# Electrocapillary and Lippmann equations for a liquid In–Ga electrode

## Question

A liquid indium–gallium alloy of fixed composition touches a solution of a 1:1 salt MA in acetonitrile. The interface is ideally polarisable. A reference electrode reversible to the anion A⁻ stands in the same solution.

1. Derive the relation between the interfacial tension $\gamma$, the electrode potential $E_-$ and the chemical potential $\mu_{MA}$ of the salt at constant temperature and pressure.
2. Deduce the surface charge, the differential capacitance and the position of the electrocapillary maximum.
3. Evaluate the results for a diffuse-layer model of the interface.

## Premises and conventions

- **P1.** The interface is plane, and both phases are liquid and in internal equilibrium. $T$ and $p$ are constant.
- **P2.** No charge crosses the interface. In, Ga and electrons e belong to the alloy; M⁺, A⁻ and the solvent S belong to the solution. The salt is fully dissociated.
- **P3.** Both bulk phases are electrically neutral, and so is the interface as a whole.
- **P4.** The reference electrode is a pure metal N covered with its pure solid salt NA. Dissolved NA is left out of the composition of the solution.
- **P5.** Both terminals are of the same metal. $E_-$ is the potential of the terminal on the alloy minus that of the terminal on the reference electrode.

Surface excesses $\Gamma_i$ are amounts per area, referred to a dividing plane. $\Gamma_e$ counts the electrons beyond those of the neutral In and Ga atoms. The electrochemical potential of species $i$ with charge number $z_i$ is $\tilde\mu_i=\mu_i+z_iF\phi$, where $\phi$ is the inner potential of its phase. The charge per area on the alloy is $\sigma$.

## Part 1: Electrocapillary equation

### Step 1. Gibbs adsorption equation

The dividing plane has no volume, so the excess energy $U^s$ of an interface of area $A$ obeys

$$dU^s=T\,dS^s+\gamma\,dA+\sum_i\tilde\mu_i\,dn_i^s .$$

Enlarging the interface at fixed intensive variables gives

$$U^s=TS^s+\gamma A+\sum_i\tilde\mu_i n_i^s .$$

Differentiate the second relation and subtract the first:

$$0=S^s\,dT+A\,d\gamma+\sum_i n_i^s\,d\tilde\mu_i .$$

With $dT=0$ and $\Gamma_i=n_i^s/A$, this becomes

$$-d\gamma=\sum_i\Gamma_i\,d\tilde\mu_i. \tag{1}$$

### Step 2. Remove the alloy atoms

The chemical potentials of neutral In and Ga in the bulk alloy are functions of $T$, $p$ and composition. All three are fixed, so $d\mu_{In}=d\mu_{Ga}=0$. Equation (1) reduces to

$$-d\gamma=\Gamma_e\,d\tilde\mu_e+\Gamma_M\,d\tilde\mu_M+\Gamma_A\,d\tilde\mu_A+\Gamma_S\,d\mu_S, \tag{2}$$

where the subscripts M and A denote the ions M⁺ and A⁻.

### Step 3. Use electroneutrality

Each mole of excess electrons carries the charge $-F$, so

$$\sigma=-F\Gamma_e .$$

The solution side carries the opposite charge:

$$F(\Gamma_M-\Gamma_A)=-\sigma .$$

Therefore

$$\Gamma_e=-\frac{\sigma}{F},\qquad \Gamma_A=\Gamma_M+\frac{\sigma}{F}. \tag{3}$$

The charges of the two ions cancel in the sum of their electrochemical potentials:

$$\tilde\mu_M+\tilde\mu_A=\mu_M+\mu_A=\mu_{MA}. \tag{4}$$

Insert (3) into (2) and collect terms with (4):

$$-d\gamma=\frac{\sigma}{F}\left(d\tilde\mu_A-d\tilde\mu_e\right)+\Gamma_M\,d\mu_{MA}+\Gamma_S\,d\mu_S. \tag{5}$$

### Step 4. Remove the solvent

Let $c$ and $c_S$ be the bulk concentrations of salt and solvent. The Gibbs–Duhem equation of the neutral bulk solution at constant $T$ and $p$ is

$$c\,d\mu_{MA}+c_S\,d\mu_S=0,$$

so $d\mu_S=-(c/c_S)\,d\mu_{MA}$. The last two terms of (5) combine to $\Gamma_+\,d\mu_{MA}$, with the cation excess relative to the solvent

$$\Gamma_+=\Gamma_M-\frac{c}{c_S}\,\Gamma_S. \tag{6}$$

This quantity does not depend on the place of the dividing plane. A displacement by $\delta$ towards the alloy lengthens the region assigned to the bulk solution, so it changes $\Gamma_M$ by $-c\,\delta$ and $\Gamma_S$ by $-c_S\,\delta$; the two changes cancel in (6). The charge $\sigma$ is also unchanged, because the bulk phases are neutral.

### Step 5. Introduce the measured potential

The reference electrode is at equilibrium with respect to

$$\mathrm{NA(s)+e^-\rightleftharpoons N(s)+A^-}.$$

The equilibrium condition is $\mu_{NA}+\tilde\mu_e^{ref}=\mu_N+\tilde\mu_A$. The two pure solids have constant chemical potentials at constant $T$ and $p$, hence

$$d\tilde\mu_e^{ref}=d\tilde\mu_A. \tag{7}$$

Electrons are in equilibrium across each metallic contact, so each terminal has the electron electrochemical potential of its electrode. The terminals are of the same metal, and the difference between them is therefore purely electrical:

$$-FE_-=\tilde\mu_e-\tilde\mu_e^{ref}.$$

Differentiating and using (7) gives

$$dE_-=\frac{d\tilde\mu_A-d\tilde\mu_e}{F}. \tag{8}$$

### Step 6. Result

Substitution of (6) and (8) into (5) yields the electrocapillary equation:

$$\boxed{-d\gamma=\sigma\,dE_-+\Gamma_+\,d\mu_{MA}}\qquad(T,\ p,\ \text{alloy composition constant}). \tag{9}$$

## Part 2: Charge, capacitance and maximum

### Lippmann equation

At constant salt composition $d\mu_{MA}=0$, and (9) gives

$$\boxed{\sigma=-\left(\frac{\partial\gamma}{\partial E_-}\right)_{\mu_{MA}}}. \tag{10}$$

A different reference electrode whose potential against the first is constant shifts $E_-$ by a constant. The derivative in (10) is then unchanged, and the subscript on $E$ may be dropped.

At constant $E_-$, the same equation gives the relative cation excess:

$$\Gamma_+=-\left(\frac{\partial\gamma}{\partial\mu_{MA}}\right)_{E_-}. \tag{11}$$

### Differential capacitance

The differential capacitance per area is defined by $C=(\partial\sigma/\partial E)_{\mu_{MA}}$. Differentiating (10) once more gives

$$\boxed{C=-\left(\frac{\partial^2\gamma}{\partial E^2}\right)_{\mu_{MA}}}. \tag{12}$$

### Electrocapillary maximum

Let the potential range contain a potential of zero charge $E_z$, and let $C>0$ throughout that range. Then $\sigma$ increases strictly with $E$. It is negative below $E_z$ and positive above it.

By (10), $\gamma$ rises with $E$ below $E_z$ and falls above it. The maximum of $\gamma$ in this range therefore lies at the potential of zero charge. Integration of (10) from this point gives

$$\gamma(E)=\gamma_z-\int_{E_z}^{E}\sigma\,dE', \tag{13}$$

where $\gamma_z$ is the tension at zero charge.

## Part 3: Numerical illustration

### Model

The alloy surface is the plane $x=0$, and the solution fills $x>0$. The model has these premises:

- The ions are point charges with Boltzmann distributions and bulk concentration $c$.
- The solvent has uniform concentration and uniform permittivity $\varepsilon=\varepsilon_r\varepsilon_0$ up to $x=0$.
- The bulk solution is ideal and dilute, so $d\mu_M=d\mu_A=RT\,d\ln c$.
- The potential drop $\Psi$ across the diffuse layer differs from the inner-potential difference between alloy and bulk solution by a constant, which depends on neither charge nor concentration.

The conditions are $T=$ 300 K, $c=$ 10 mol m⁻³ and $\Psi=$ 0.1 V. The relative permittivity of the model solvent is assumed to be $\varepsilon_r=$ 36.

### Charge from the potential profile

Let $\phi(x)$ now be the potential relative to the bulk solution, and let $u=F\phi/RT$. Its value at the surface is $u_0=F\Psi/RT$. The local ion concentrations are $c\,e^{-u}$ for M⁺ and $c\,e^{u}$ for A⁻. Poisson's equation becomes

$$\frac{d^2u}{dx^2}=\frac{\sinh u}{\lambda^2},\qquad \lambda=\sqrt{\frac{\varepsilon RT}{2F^2c}}. \tag{14}$$

Multiply by $2\,du/dx$ and integrate from the bulk, where $u$ and $du/dx$ vanish:

$$\left(\frac{du}{dx}\right)^2=\frac{2(\cosh u-1)}{\lambda^2}=\frac{4}{\lambda^2}\sinh^2\frac u2 .$$

Since $u$ decays into the solution, the required root is

$$\frac{du}{dx}=-\frac{2}{\lambda}\sinh\frac u2. \tag{15}$$

The field inside the alloy is zero, so Gauss's law gives $\sigma=-\varepsilon(d\phi/dx)_{x=0}$. With (15) and $\varepsilon RT/F=2Fc\lambda^2$,

$$\sigma=4Fc\lambda\sinh\frac{u_0}{2}. \tag{16}$$

Thus $\sigma=0$ at $\Psi=0$. At fixed $c$, $\Psi$ is the electrode potential measured from the potential of zero charge.

### Cation excess by counting ions

Place the dividing plane at $x=0$. The uniform solvent concentration gives $\Gamma_S=0$, and hence $\Gamma_+=\Gamma_M$. Changing the integration variable from $x$ to $u$ with (15) gives

$$\Gamma_+=\int_0^\infty c\,(e^{-u}-1)\,dx
=c\lambda\int_0^{u_0}\frac{e^{-u}-1}{2\sinh(u/2)}\,du .$$

Because $e^{-u}-1=-2e^{-u/2}\sinh(u/2)$,

$$\Gamma_+=-c\lambda\int_0^{u_0}e^{-u/2}\,du=2c\lambda\left(e^{-u_0/2}-1\right). \tag{17}$$

### Tension and capacitance

At constant $c$, $dE=d\Psi=(RT/F)\,du_0$. Equations (13) and (16) then give

$$\gamma_z-\gamma=4RTc\lambda\int_0^{u_0}\sinh\frac u2\,du
=8RTc\lambda\left(\cosh\frac{u_0}{2}-1\right). \tag{18}$$

Differentiating (16) with respect to $\Psi$ gives

$$C=\frac{2F^2c\lambda}{RT}\cosh\frac{u_0}{2}=\frac{\varepsilon}{\lambda}\cosh\frac{u_0}{2}. \tag{19}$$

This is positive, so the model meets the condition for the maximum in Part 2.

The tension has its maximum at $\Psi=0$ for each salt concentration and falls symmetrically on both sides, more steeply in the more concentrated solution. The curves show $\gamma-\gamma_z$ from (18) against $\Psi$ for three values of $c$, with $T=$ 300 K and $\varepsilon_r=$ 36 held fixed.

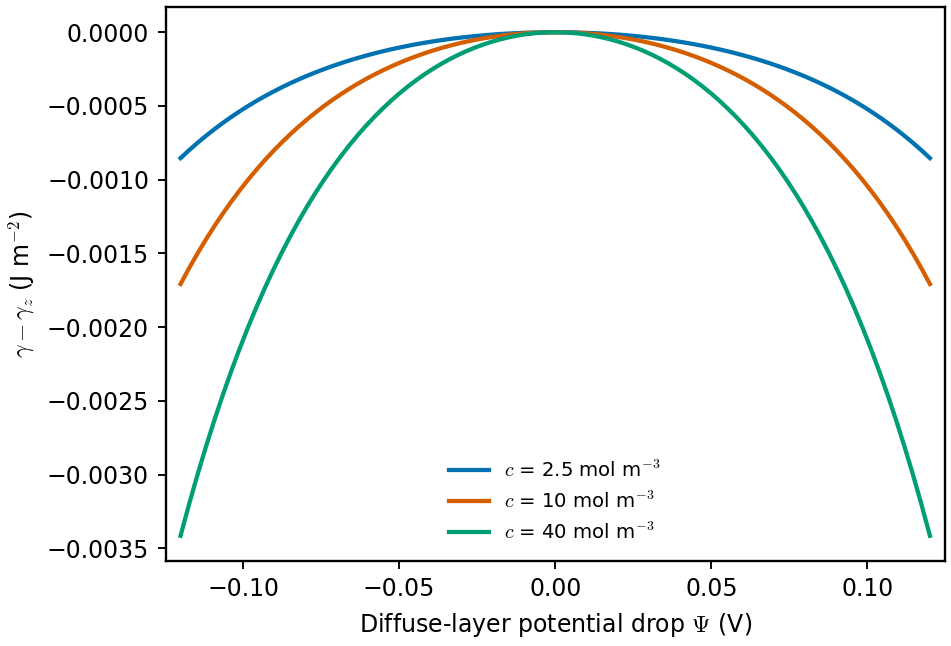

### Consistency with the salt term

Along the line of zero charge, (16) and (17) give $\sigma=\Gamma_+=0$. By (9), $\gamma_z$ is then independent of concentration.

For the alloy electron, $\mu_e$ is constant. Equation (8) therefore reads $dE_-=d\Psi+d\mu_A/F$. At constant $E_-$ this gives $du_0=-d\ln c$, while $d\mu_{MA}=2RT\,d\ln c$. Since $c\lambda\propto\sqrt c$, differentiation of (18) yields

$$-\left(\frac{\partial\gamma}{\partial\ln c}\right)_{E_-}
=4RTc\lambda\left(\cosh\frac{u_0}{2}-1-\sinh\frac{u_0}{2}\right)
=4RTc\lambda\left(e^{-u_0/2}-1\right).$$

Division by $2RT$ reproduces (17), as (11) requires.

### Values

The intermediate quantities are $RT/F=$ 0.0259 V, $u_0=$ 3.87 and $\lambda=$ 2.07 nm. The model results are:

- **Charge**, from (16): $\sigma=$ 0.0270 C m⁻².
- **Capacitance**, from (19): $C=$ 0.545 C V⁻¹ m⁻².
- **Lowering of the tension**, from (18): $\gamma_z-\gamma=$ 0.00104 J m⁻², numerically the same in N m⁻¹.
- **Relative cation excess**, from (17): $\Gamma_+=$ −3.54 × 10⁻⁸ mol m⁻².
- **Relative anion excess**, from (3) with $\Gamma_S=0$: $\Gamma_-=\Gamma_++\sigma/F=$ 2.45 × 10⁻⁷ mol m⁻².

The Lippmann equation can be checked with two tensions. Evaluate (18) at potentials 0.001 V below and above the chosen $\Psi$, and divide the increase in $\gamma_z-\gamma$ by the potential interval. The quotient is 0.0270 C m⁻², which differs from $\sigma$ by less than 1/1000 of its value.

The alloy is positively charged at this potential. Cations are depleted, anions are accumulated, and the interfacial tension lies below its value at the potential of zero charge.